# Buried dots and wires: misfit displacement as an electric field

## 1. Problem, conventions, result

**Model.** A Ge hut buried in Si is replaced by a flat rectangular box in an infinite medium. Premises for both derivations:

- linear elasticity with small strains;
- isotropic medium with Lamé constants $\lambda,\mu$, the same inside and outside the inclusion;
- coherent interface, so the displacement $\mathbf u$ is continuous;
- no applied load, and strain that decays away from the inclusion.

**Misfit.** Let $a_i$ and $a_m$ be the stress-free lattice parameters of inclusion and matrix. Then $f=(a_i-a_m)/a_m$. The function $\theta(\mathbf r)$ is 1 inside the inclusion region $V$ and 0 outside.

**Two strains.** The total strain $e_{ij}=\tfrac12(\partial_iu_j+\partial_ju_i)$ is measured from the matrix lattice. The elastic strain is measured from the local stress-free lattice:
$$e^{\rm el}_{ij}=e_{ij}-f\,\theta\,\delta_{ij}.$$

**Stress and equilibrium.** Hooke's law acts on the elastic strain. With summation over repeated indices,
$$\sigma_{ij}=\lambda e_{kk}\delta_{ij}+2\mu e_{ij}-(3\lambda+2\mu)f\theta\,\delta_{ij}.$$
Setting $\partial_i\sigma_{ij}=0$ gives
$$(\lambda+\mu)\,\partial_j(\nabla\!\cdot\mathbf u)+\mu\nabla^2u_j=(3\lambda+2\mu)f\,\partial_j\theta. \tag{1}$$
Derivatives of the step $\theta$ are taken as distributions, so (1) includes continuity of traction at the interface.

**Moduli.** With Poisson ratio $\nu$, $\lambda=2\mu\nu/(1-2\nu)$. Hence
$$3\lambda+2\mu=\frac{2\mu(1+\nu)}{1-2\nu},\qquad \lambda+2\mu=\frac{2\mu(1-\nu)}{1-2\nu}.$$
Define the source strength
$$\Lambda=\frac{3\lambda+2\mu}{\lambda+2\mu}\,f=\frac{1+\nu}{1-\nu}\,f. \tag{2}$$

**Result to be derived.**

1. $\mathbf u=\nabla\psi$ with $\nabla^2\psi=\Lambda\theta$.
2. For any inclusion shape, the trace of the elastic strain is
$$e^{\rm el}_{kk}=-\frac{2(1-2\nu)}{1-\nu}\,f\ \text{ inside},\qquad e^{\rm el}_{kk}=0\ \text{ outside}. \tag{3}$$
3. For a box with faces normal to the axes,
$$e_{zz}=\frac{\Lambda}{4\pi}\,(\Omega_t+\Omega_b), \tag{4}$$
where $\Omega_t,\Omega_b$ are the signed solid angles of the top and bottom faces.
4. For a rectangular wire along $y$,
$$e_{zz}=\frac{\Lambda}{2\pi}\,(\alpha_t+\alpha_b), \tag{5}$$
where $\alpha_t,\alpha_b$ are the signed plane angles of the top and bottom sides.

**Geometry and signs.** The box is $|x|<a$, $|y|<b$, $|z|<c$. The signed distances to the two faces are
$$h_t=c-z,\qquad h_b=c+z.$$
Each is positive on the inner side of its face plane. A face at signed distance $h$ has
$$\Omega(h)=\int_{-a}^{a}\!\!dx'\!\int_{-b}^{b}\!\!dy'\,\frac{h}{[(x'-x)^2+(y'-y)^2+h^2]^{3/2}},$$
and a wire side has
$$\alpha(h)=\int_{-a}^{a}\frac{h\,dx'}{(x'-x)^2+h^2}.$$
Both carry the sign of $h$. Field points on the surface itself are excluded.

**Dictionary.** A body of uniform charge density $\rho$ obeys $\nabla\!\cdot\mathbf E=\rho\theta/\varepsilon_0$ with $\mathbf E=-\nabla\phi$. Statement 1 has the same form under

| elasticity | electrostatics |
|---|---|
| $\mathbf u$ | $\mathbf E$ |
| $\psi$ | $-\phi$ |
| $\Lambda$ | $\rho/\varepsilon_0$ |
| $e_{ij}$ | $\partial_iE_j$ |

## 2. Derivation A: potential and surface integrals

**Step A1: potential.** Try $\mathbf u=\nabla\psi$. Then $\nabla\!\cdot\mathbf u=\nabla^2\psi$, and (1) becomes
$$\partial_j\big[(\lambda+2\mu)\nabla^2\psi-(3\lambda+2\mu)f\theta\big]=0.$$
It is satisfied if the bracket vanishes, that is, if
$$\nabla^2\psi=\Lambda\theta.$$
For bounded $V$, the decaying solution is
$$\psi(\mathbf r)=-\frac{\Lambda}{4\pi}\int_V\frac{d^3r'}{R},\qquad R=|\mathbf r-\mathbf r'|.$$
At large $r$, $\mathbf u$ falls as $1/r^2$ and the strain as $1/r^3$.

**Step A2: uniqueness.** Let $\mathbf w$ be the difference of two solutions of (1) whose displacements fall at least as $1/r$ and strains as $1/r^2$. The misfit source cancels in $\mathbf w$. Multiply its force balance by $w_j$ and integrate over a large ball. The surface term vanishes as the radius grows, which leaves
$$\int\Big[K\,(w_{kk})^2+2\mu\,w'_{ij}w'_{ij}\Big]d^3r=0,\qquad K=\lambda+\tfrac23\mu.$$
Here $w_{ij}$ is the strain of $\mathbf w$ and $w'_{ij}$ its traceless part. For $K>0$ and $\mu>0$ the strain of $\mathbf w$ is zero. So $\mathbf w$ is a rigid motion, and decay makes it zero. The trial form is therefore the solution.

**Step A3: trace.** From $e_{kk}=\nabla^2\psi=\Lambda\theta$,
$$e^{\rm el}_{kk}=(\Lambda-3f)\theta=\frac{1+\nu-3(1-\nu)}{1-\nu}\,f\theta=-\frac{2(1-2\nu)}{1-\nu}\,f\theta.$$
This is (3). The shape of $V$ has not entered.

**Check on a sphere of radius $R_0$.** Gauss's law gives $u_r=\Lambda r/3$ inside and $u_r=\Lambda R_0^3/(3r^2)$ outside. The radial stress at the surface is
$$(3\lambda+2\mu)\Big(\frac{\Lambda}{3}-f\Big)\ \text{from inside},\qquad -\frac{4\mu\Lambda}{3}\ \text{from outside}.$$
With (2) the two are equal.

**Step A4: volume to surface.** Since $\partial_z(1/R)=-\partial_{z'}(1/R)$, the divergence theorem gives
$$u_z=\partial_z\psi=\frac{\Lambda}{4\pi}\int_V\partial_{z'}\frac1R\,d^3r'=\frac{\Lambda}{4\pi}\oint\frac{n_z}{R}\,dS',$$
with $\mathbf n$ the outward normal. For $\mathbf r$ inside $V$, cut out a small ball around $\mathbf r$. Its surface term scales as area over radius and vanishes with the radius. One more derivative gives
$$e_{zz}=\frac{\Lambda}{4\pi}\oint n_z\,\frac{z'-z}{R^3}\,dS'.$$

**Step A5: box.** On the four side faces $n_z=0$. On the top face $n_z=1$ and $z'-z=h_t$. On the bottom face $n_z=-1$ and $z'-z=-h_b$, so the product is $+h_b$. The two integrals are $\Omega_t$ and $\Omega_b$, which proves (4). Relabelling the axes gives $e_{xx}$ and $e_{yy}$.

**Step A6: closed form.** Let
$$g(X,Y,h)=\arctan\frac{XY}{h\sqrt{X^2+Y^2+h^2}},\qquad \frac{\partial^2g}{\partial X\,\partial Y}=\frac{h}{(X^2+Y^2+h^2)^{3/2}}.$$
Since $g$ is odd in $X$ and in $Y$,
$$\Omega(h)=\sum_{s,t=\pm1}g(a+sx,\;b+ty,\;h). \tag{6}$$

**Step A7: wire.** Let $b\to\infty$ at fixed $\mathbf r$. Each term of (6) tends to $\arctan[(a+sx)/h]$. The sum over $t$ doubles it:
$$\Omega(h)\to2\Big[\arctan\frac{a-x}{h}+\arctan\frac{a+x}{h}\Big]=2\alpha(h).$$
Equation (4) turns into (5). The end faces recede, their solid angles vanish, and $e_{yy}\to0$.

## 3. Derivation B: plane waves

This route starts again from (1). It uses no trial potential.

**Step B1: algebraic equation.** Convention:
$$\hat F(\mathbf k)=\int F\,e^{-i\mathbf k\cdot\mathbf r}d^3r,\qquad F(\mathbf r)=\int\frac{d^3k}{(2\pi)^3}\,\hat F\,e^{i\mathbf k\cdot\mathbf r}.$$
Then $\partial_j\to ik_j$, and (1) becomes
$$\mu k^2\hat{\mathbf u}+(\lambda+\mu)\,\mathbf k\,(\mathbf k\cdot\hat{\mathbf u})=-i(3\lambda+2\mu)f\hat\theta\,\mathbf k.$$

**Step B2: solve for each wave.** Split $\hat{\mathbf u}$ into parts across and along $\mathbf k$.

- Across: $\mu k^2\hat{\mathbf u}_T=0$, so $\hat{\mathbf u}_T=0$ for $k\neq0$.
- Along: $(\lambda+2\mu)k^2\hat{\mathbf u}_L=-i(3\lambda+2\mu)f\hat\theta\,\mathbf k$.

Therefore
$$\hat{\mathbf u}=-i\Lambda\hat\theta\,\frac{\mathbf k}{k^2},\qquad \hat e_{ij}=\Lambda\hat\theta\,\frac{k_ik_j}{k^2}. \tag{7}$$
The strain is taken to be square-integrable, so the single point $k=0$ adds nothing to it.

**Step B3: potential and trace.** Equation (7) reads $\hat{\mathbf u}=i\mathbf k\hat\psi$ with $-k^2\hat\psi=\Lambda\hat\theta$. This is statement 1, now a consequence and not a trial form. The trace of (7) is $\hat e_{kk}=\Lambda\hat\theta$, so $e_{kk}=\Lambda\theta$. Subtracting the stress-free dilation $3f\theta$ gives $(\Lambda-3f)\theta$, and (2) turns this into (3).

**Step B4: box, transform along $z$.** Write $\theta=P(x,y)\,S(z)$, where $P$ is 1 on the base rectangle and $S$ is 1 for $|z|<c$. Let $\boldsymbol\kappa=(k_x,k_y)$ and $\kappa=|\boldsymbol\kappa|$. Then
$$\frac{k_z^2}{k^2}=1-\frac{\kappa^2}{\kappa^2+k_z^2},\qquad \int\frac{dk_z}{2\pi}\,\frac{\kappa^2e^{ik_zz}}{\kappa^2+k_z^2}=\frac{\kappa}{2}\,e^{-\kappa|z|}.$$
Keeping $z$ in real space,
$$\hat e_{zz}(\boldsymbol\kappa,z)=\Lambda\hat P\Big[S(z)-\frac{\kappa}{2}\int_{-c}^{c}e^{-\kappa|z-z'|}dz'\Big].$$
The last term in the bracket, with its factor $\kappa/2$ and without its minus sign, equals

- inside, $|z|<c$: $\;1-\tfrac12e^{-\kappa(c-z)}-\tfrac12e^{-\kappa(c+z)}$;
- above, $z>c$: $\;\tfrac12e^{-\kappa(z-c)}-\tfrac12e^{-\kappa(z+c)}$;
- below: the mirror image of the expression above.

All three cases combine into
$$\hat e_{zz}(\boldsymbol\kappa,z)=\frac{\Lambda}{2}\,\hat P\sum_{h=h_t,h_b}\operatorname{sgn}(h)\,e^{-\kappa|h|}. \tag{8}$$

**Step B5: back to the plane.** With $\rho^2=X^2+Y^2$, the angular integral produces the Bessel function $J_0$:
$$\int\frac{d^2\kappa}{(2\pi)^2}\,e^{-\kappa|h|}e^{i\boldsymbol\kappa\cdot\boldsymbol\rho}=\frac1{2\pi}\int_0^\infty\!\kappa\,e^{-\kappa|h|}J_0(\kappa\rho)\,d\kappa=\frac{|h|}{2\pi(\rho^2+h^2)^{3/2}}.$$
The last step is $-\partial/\partial|h|$ of the Laplace transform $\int_0^\infty e^{-\kappa|h|}J_0(\kappa\rho)\,d\kappa=(\rho^2+h^2)^{-1/2}$. By the convolution theorem, each term of (8) becomes this kernel integrated over the rectangle:
$$e_{zz}=\frac{\Lambda}{2}\cdot\frac{\Omega(h_t)+\Omega(h_b)}{2\pi}.$$
This is (4), with the signs supplied by $\operatorname{sgn}(h)$.

**Step B6: wire.** Nothing depends on $y$, so $k_y=0$ and $\kappa=|k_x|$. Steps B1 to B4 carry over with transforms in $x$ and $z$. Since $\hat{\mathbf u}$ lies along $\mathbf k$, $u_y=0$ and $e_{yy}=0$. The kernel is now
$$\int\frac{dk_x}{2\pi}\,e^{-|k_xh|}e^{ik_xX}=\frac{|h|}{\pi(X^2+h^2)}.$$
Integration over $|x'|<a$ gives $e_{zz}=\tfrac{\Lambda}{2}\,[\alpha(h_t)+\alpha(h_b)]/\pi$, which is (5).

## 4. What each route assumes

**Both routes:** the premises of Section 1. Isotropy and equal moduli enter through (1); the infinite medium enters because (1) is solved in all space, with decay away from the inclusion.

**Route A**

- The gradient form is a trial. Uniqueness justifies it, using $K>0$, $\mu>0$ and decay of displacement and strain.
- $V$ is bounded, with a surface smooth enough for the divergence theorem.
- The wire is the limit of long boxes.

**Route B**

- The strain is square-integrable: in space for the box, in the $xz$ plane for the wire.
- Solving (1) for each wave requires $\mu\neq0$ and $\lambda+2\mu\neq0$. Positive elastic energy is not used.
- Step B4 requires the product form $\theta=P\,S$. The shape of the base enters through $P$ alone, so the solid-angle rule for $e_{zz}$ also holds for an upright prism with another bounded base.
- The wire is treated directly as a problem in two dimensions.

**Isotropy and the Si constants.** A cubic crystal is elastically isotropic if $2C_{44}=C_{11}-C_{12}$. Compiled values for Si (Oses, 2018) are $C_{11}=$ 165.64 GPa, $C_{12}=$ 63.94 GPa and $C_{44}=$ 79.51 GPa. They give $2C_{44}/(C_{11}-C_{12})=$ 1.56, so they do not meet this condition. The isotropic medium below is a model whose moduli are the Voigt averages
$$K=\frac{C_{11}+2C_{12}}{3},\qquad \mu=\frac{C_{11}-C_{12}+3C_{44}}{5},\qquad \nu=\frac{K-2\mu/3}{2(K+\mu/3)}.$$

**Equal moduli.** The Si constants give $\nu=$ 0.218 and $\Lambda/f=$ 1.56. Compiled values for Ge (Råsander, 2015), $C_{11}=$ 129 GPa, $C_{12}=$ 48 GPa and $C_{44}=$ 67 GPa, give $\nu=$ 0.199 and $\Lambda/f=$ 1.50 if used throughout. The example uses the Si set everywhere.

## 5. The flat box in numbers

**Input.** Assumed misfit $f=$ 0.04; assumed square base of side $2a=2b=$ 20 nm; assumed height $2c=$ 2 nm. All values below belong to this model.

**Shape-independent part.** $\Lambda=$ 6.23 %. The elastic trace inside is −5.77 %. The stress trace is $(3\lambda+2\mu)\,e^{\rm el}_{kk}=-4\mu\Lambda$, so the pressure $-\sigma_{kk}/3=\tfrac43\mu\Lambda$ is 5.65 GPa everywhere in the box.

**On the axis.** For $x=y=0$ and $b=a$, (4) and (6) give
$$e_{zz}=\frac{\Lambda}{\pi}\,[G(h_t)+G(h_b)],\qquad G(h)=\arctan\frac{a^2}{h\sqrt{2a^2+h^2}}.$$
By symmetry $e_{xx}=e_{yy}=\tfrac12(\Lambda\theta-e_{zz})$.

| point on the axis | total $e_{zz}$ (%) | total $e_{xx}$ (%) |
|---|---|---|
| centre of the box | 5.67 | 0.279 |
| 1 nm above the top face | −0.532 | 0.266 |
| 5 nm above the top face | −0.380 | 0.190 |
| 10 nm above the top face | −0.201 | 0.100 |

**Reading the table.**

- At the centre the elastic strains are $e_{zz}-f=$ 1.67 % and $e_{xx}-f=$ −3.72 %. There the box is compressed in the plane and stretched along $z$.
- Above the box, $h_t<0<h_b$ and the top face is the nearer one. Its negative solid angle outweighs that of the bottom face. For $f>0$ the matrix there is compressed along $z$ and stretched in the plane, with zero trace.
- Crossing the top face outwards, $\Omega_t$ jumps from $2\pi$ to $-2\pi$, so $e_{zz}$ drops by $\Lambda$. The stress $\sigma_{zz}=2\mu(e_{zz}-\Lambda\theta)$ stays continuous.

**Flat limit.** For $c/a\to0$ both faces fill half the sky at the centre, so $e_{zz}\to\Lambda$ and $e_{xx}\to0$. The elastic strains tend to $2\nu f/(1-\nu)$ along $z$ and $-f$ in the plane.

**Wire of the same cross-section.** At its centre (5) gives
$$e_{zz}=\frac{2\Lambda}{\pi}\arctan\frac ac,$$
which is 5.83 %. This exceeds the box value, because each face now extends without end along $y$ and covers a larger solid angle.

The height $2c$ is varied in the plot of the total strains at the centre of the box and of the wire, with the width $2a=$ 20 nm (and $2b=2a$ for the box) and the misfit $f=$ 0.04 held fixed. As the box grows taller, $e_{zz}$ falls and $e_{xx}$ rises until they meet for the cube, $2c=2a$, while the wire keeps the larger $e_{zz}$ throughout. Where a curve of $e_{zz}$ crosses the line $f$, the elastic strain along $z$ changes from stretching to compression.

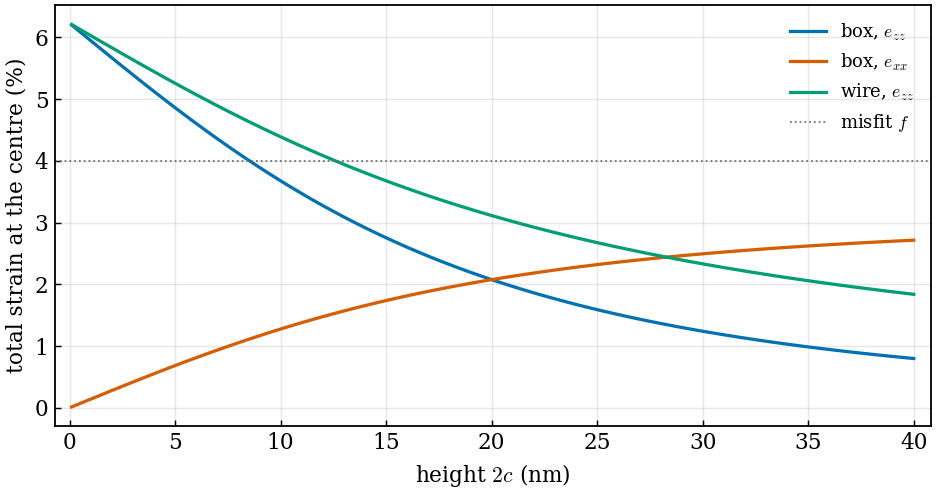

